\section*{Herzfeld's criterion with mixed units: a wrong threshold and its repair}

An SI polarisability put into the Gaussian Clausius--Mossotti relation gives a wrong metallisation threshold. Equations \eqref{eq:w1} and \eqref{eq:w2} below are \textbf{wrong} for this reason.

\subsection*{Conventions and model}

Units are SI. The electron has charge $-e$ and mass $m$; $\varepsilon$ is the relative permittivity, $E$ the macroscopic field and $P$ the polarisation. A particle of species $i$, with number density $n_i$, acquires the dipole $p_i=\alpha_iE_{\mathrm{loc}}$ in the local field. The unit of $\alpha_i$ is $\mathrm{C\,m^2/V}=\mathrm{F\,m^2}$. The Gaussian polarisability is the volume
\begin{equation}
\alpha_i'=\frac{\alpha_i}{4\pi\varepsilon_0}.
\label{eq:conv}
\end{equation}

Premises:
\begin{itemize}
\item The fluid is isotropic and consists of linear, undamped point dipoles. Wavelengths are long compared with their spacing, and retardation is omitted.
\item The dipoles inside a sphere around a given particle produce no net field at its centre. The fluid outside acts as a continuum.
\item Nuclei stay fixed during the electronic motion, so $\varepsilon$ has no orientational part.
\item The fluid counts as metallic from the density at which the restoring force on its bound electrons vanishes (Herzfeld's criterion).
\end{itemize}

The model stands for Na or Li dissolved in liquid ammonia. Each dissolved atom gives an unpolarisable cation and one electron, bound harmonically to a solvent cavity with angular frequency $\omega_0$. The model thus makes no distinction between the two metals. The electrons have density $n$. The solvent has a density $n_s$ independent of $n$ and a polarisability independent of frequency. The metal mole fraction is $x=n/(n+n_s)$.

Assumed parameters: $\hbar\omega_0=0.8\,\mathrm{eV}$, $n_s=2.5 \times 10^{28}\,\mathrm{m^{-3}}$ and $\alpha_s'=2\,\text{\AA}^3$. All numerical results are the model's. The solvent enters through
\begin{equation}
y_s=\frac{4\pi}{3}n_s\alpha_s'=0.209.
\label{eq:ys}
\end{equation}

\subsection*{The wrong attempt}

\emph{Step 1.} An electron displaced by $u$ obeys
\begin{equation}
m\ddot u=-m\omega_0^2u-eE_{\mathrm{loc}}.
\label{eq:motion}
\end{equation}
With $p=-eu$ and a field of angular frequency $\omega$,
\begin{equation}
\alpha_e(\omega)=\frac{e^2}{m(\omega_0^2-\omega^2)}.
\label{eq:alpha}
\end{equation}
The static value is $\alpha_e=e^2/(m\omega_0^2)=1.91 \times 10^{-38}\,\mathrm{C\,m^2/V}$.

\emph{Step 2.} Quote the Clausius--Mossotti relation with its factor $4\pi/3$ and insert both polarisabilities:
\begin{equation}
\frac{\varepsilon-1}{\varepsilon+2}=\frac{4\pi}{3}\left(n_s\alpha_s'+n\alpha_e\right)
\qquad\text{(wrong)}.
\label{eq:w1}
\end{equation}

\emph{Step 3.} The permittivity diverges when the right side reaches 1. Solve for $n$, insert SI numbers and read the result in $\mathrm{m^{-3}}$:
\begin{equation}
n_{\mathrm w}=\frac{3(1-y_s)}{4\pi\alpha_e}\;\longrightarrow\;9.89 \times 10^{36}\,\mathrm{m^{-3}}
\qquad\text{(wrong)}.
\label{eq:w2}
\end{equation}
Wrong conclusion: the model solution is still an insulator at one metal atom per solvent molecule.

\subsection*{The symptom}

\emph{Size.} The threshold \eqref{eq:w2} asks for $3.96 \times 10^{8}$ electrons per solvent molecule. Their spacing would be $n_{\mathrm w}^{-1/3}=0.466\,\mathrm{pm}$. This is less than a hundredth of the oscillator length $\ell=\sqrt{\hbar/(m\omega_0)}=309\,\mathrm{pm}$, which sets the extent of one bound electron.

\emph{Units.} The product $n\alpha_e$ has the unit $\mathrm{F/m}$, yet \eqref{eq:w1} adds it to a pure number. The expression in \eqref{eq:w2} has the unit $\mathrm{F^{-1}\,m^{-2}}$ and is no density. Halve the unit of charge at fixed mechanical units: the number for $e$ doubles, and the supposed threshold falls by a factor 4. A physical threshold cannot depend on that choice.

\emph{High-frequency limit.} Remove the solvent and let $\omega\to\infty$. Inertia dominates the binding force and $P\to0$, so $m\ddot u=-eE$ to leading order. Then $P=-neu=-ne^2E/(m\omega^2)$, and $P=\varepsilon_0(\varepsilon-1)E$ requires
\begin{equation}
\lim_{\omega\to\infty}\omega^2(\varepsilon-1)=-\frac{ne^2}{\varepsilon_0m}.
\label{eq:hf}
\end{equation}
Equation \eqref{eq:w1} with $\alpha_e(\omega)$ gives $-4\pi ne^2/m$ instead. The ratio of this to \eqref{eq:hf} is $4\pi\varepsilon_0$, which identifies the stray factor.

\subsection*{The faulty line}

The fault is in Step 2. Equation \eqref{eq:alpha} is a correct SI polarisability, but the prefactor $4\pi/3$ in \eqref{eq:w1} belongs with polarisability volumes. The solvent term is written with a volume and the electron term is not. By \eqref{eq:conv} the electron should enter with
\begin{equation}
\alpha_e'=\frac{e^2}{4\pi\varepsilon_0m\omega_0^2}
=a_0^3\left(\frac{E_h}{\hbar\omega_0}\right)^2
=171\,\text{\AA}^3.
\label{eq:vol}
\end{equation}
Here $a_0$ is the Bohr radius and $E_h$ the Hartree energy, with $e^2/(4\pi\varepsilon_0)=E_ha_0$ and $\hbar^2/m=E_ha_0^2$.

\subsection*{The mended derivation}

\emph{Local field.} Cut a sphere around a particle and measure $\theta$ from the direction of $P$. The wall carries the surface charge $-P\cos\theta$. By Coulomb's law its field at the centre points along $P$ and is independent of the radius:
\begin{equation}
E_{\mathrm{loc}}=E+\frac{P}{4\pi\varepsilon_0}\int\cos^2\theta\,d\Omega
=E+\frac{P}{3\varepsilon_0}.
\label{eq:local}
\end{equation}

\emph{Permittivity.} Insert \eqref{eq:local} into $P=\sum_in_i\alpha_iE_{\mathrm{loc}}$ and use $P=\varepsilon_0(\varepsilon-1)E$:
\begin{equation}
\frac{\varepsilon-1}{\varepsilon+2}=y,\qquad
y=\frac{1}{3\varepsilon_0}\sum_in_i\alpha_i=\frac{4\pi}{3}\sum_in_i\alpha_i'.
\label{eq:cm}
\end{equation}
Now $y$ is a pure number. Without solvent, $\varepsilon-1\to3y=n\alpha_e(\omega)/\varepsilon_0$ at high frequency, which reproduces \eqref{eq:hf}.

From here on $y$ takes its static value, $y=y_s+y_e$ with $y_e=ne^2/(3\varepsilon_0m\omega_0^2)$. Count each dissolved atom as one particle. The molar volume and the molar refraction are
\begin{equation}
V=\frac{N_A}{n+n_s},\qquad
R=\frac{4\pi}{3}N_A\left[(1-x)\alpha_s'+x\alpha_e'\right].
\end{equation}
Hence $y=R/V$ and
\begin{equation}
\varepsilon=\frac{1+2R/V}{1-R/V},
\label{eq:eps}
\end{equation}
which diverges at $R=V$.

\emph{Soft mode.} A transverse polarisation wave carries no bound charge, so $E=0$ and $P=3\varepsilon_0E_{\mathrm{loc}}$. Electrons and solvent together give $P=-neu+3\varepsilon_0y_sE_{\mathrm{loc}}$. For $y_s<1$,
\begin{equation}
E_{\mathrm{loc}}=-\frac{neu}{3\varepsilon_0(1-y_s)}.
\end{equation}
The force $-eE_{\mathrm{loc}}$ points along $u$ and opposes the binding force. Equation \eqref{eq:motion} gives the mode frequency
\begin{equation}
\omega_T^2=\omega_0^2\left(1-\frac{y_e}{1-y_s}\right)
=\omega_0^2\,\frac{1-R/V}{1-y_s}.
\label{eq:soft}
\end{equation}
For a single species of oscillator, $y_s=0$, this reduces to $\omega_T^2=\omega_0^2(1-R/V)$.

\emph{Threshold.} The restoring force vanishes at $R=V$, where \eqref{eq:eps} diverges. For $R>V$, $\omega_T^2$ is negative and a displacement grows. Herzfeld's criterion is therefore $R=V$, or
\begin{equation}
n_c=\frac{3(1-y_s)}{4\pi\alpha_e'}
=\frac{3\varepsilon_0m\omega_0^2}{e^2}\,(1-y_s).
\label{eq:nc}
\end{equation}

\subsection*{Size of the error}

For the model solution $n_c=1.10 \times 10^{27}\,\mathrm{m^{-3}}$, a metal mole fraction $x_c=4.22\,\%$. There $R=V=23.1\,\mathrm{cm^3/mol}$. The electron spacing is $n_c^{-1/3}=968\,\mathrm{pm}$, larger than $\ell$.

Dividing \eqref{eq:w2}, read in $\mathrm{m^{-3}}$, by \eqref{eq:nc} gives
\begin{equation}
\frac{n_{\mathrm w}}{n_c}=\frac{1\,\mathrm{F/m}}{4\pi\varepsilon_0}=8.99 \times 10^{9}.
\end{equation}
The assumed parameters cancel in this ratio. The wrong threshold is too high by this factor, and the wrong $y_e$ is too small by the same factor. Below the threshold, \eqref{eq:eps} and \eqref{eq:soft} give the last three columns of the table.

\begin{center}
\begin{tabular}{cccccc}
\hline
$x$ (\%) & wrong $y_e$ & mended $y_e$ & $R/V$ & $\varepsilon$ & $\omega_T/\omega_0$\\
\hline
$1$ & $2.02 \times 10^{-11}$ & $0.181$ & $0.391$ & $2.92$ & $0.878$\\
$2$ & $4.08 \times 10^{-11}$ & $0.366$ & $0.576$ & $5.07$ & $0.732$\\
$3$ & $6.18 \times 10^{-11}$ & $0.555$ & $0.765$ & $10.8$ & $0.546$\\
$4$ & $8.32 \times 10^{-11}$ & $0.748$ & $0.958$ & $68.6$ & $0.232$\\
\hline
\end{tabular}
\end{center}

To the figures printed, the wrong $y_e$ leaves $\varepsilon$ at the pure-solvent value $1.79$ and $\omega_T$ at $\omega_0$ in every row. It misses both the growth of the permittivity and the softening.

Replacing $\alpha_e$ in \eqref{eq:w1} by $\alpha_e/\varepsilon_0$ repairs the units but omits the $4\pi$ of \eqref{eq:conv}. The threshold then comes out as $n_c/(4\pi)$, a mole fraction of $0.349\,\%$ in place of $4.22\,\%$. This partial repair passes the check of units and fails the limit \eqref{eq:hf} by the factor $4\pi$.

The plot below shows the real part of $\omega_T/\omega_0$ from \eqref{eq:soft} against the metal mole fraction for the three versions of $y_e$, at fixed $\hbar\omega_0=0.8\,\mathrm{eV}$ and $y_s=0.209$. The mended mode softens to zero at $x_c=4.22\,\%$, where $R=V$, while the partial repair reaches zero already at $0.349\,\%$; beyond each threshold $\omega_T$ is imaginary. With the wrong $y_e$ the mode stays at $\omega_0$ over the whole range.

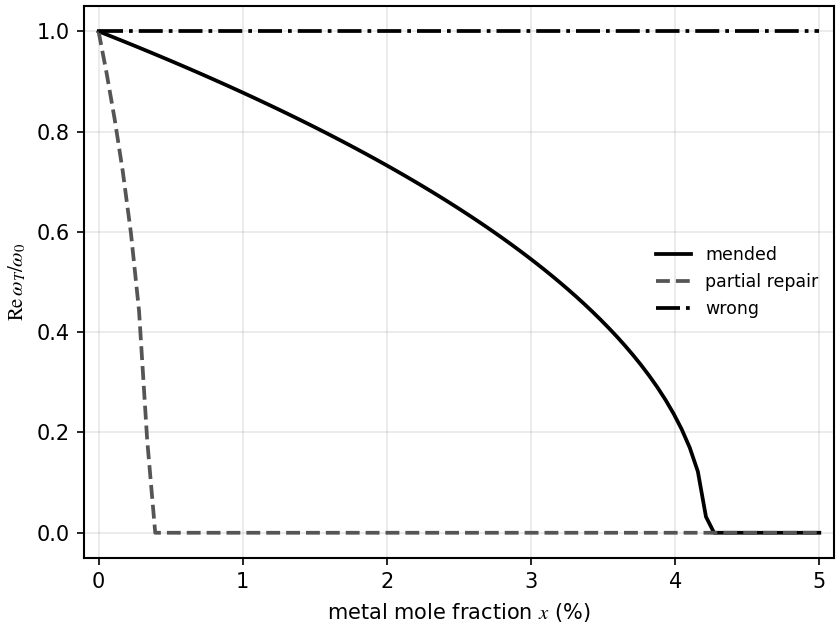

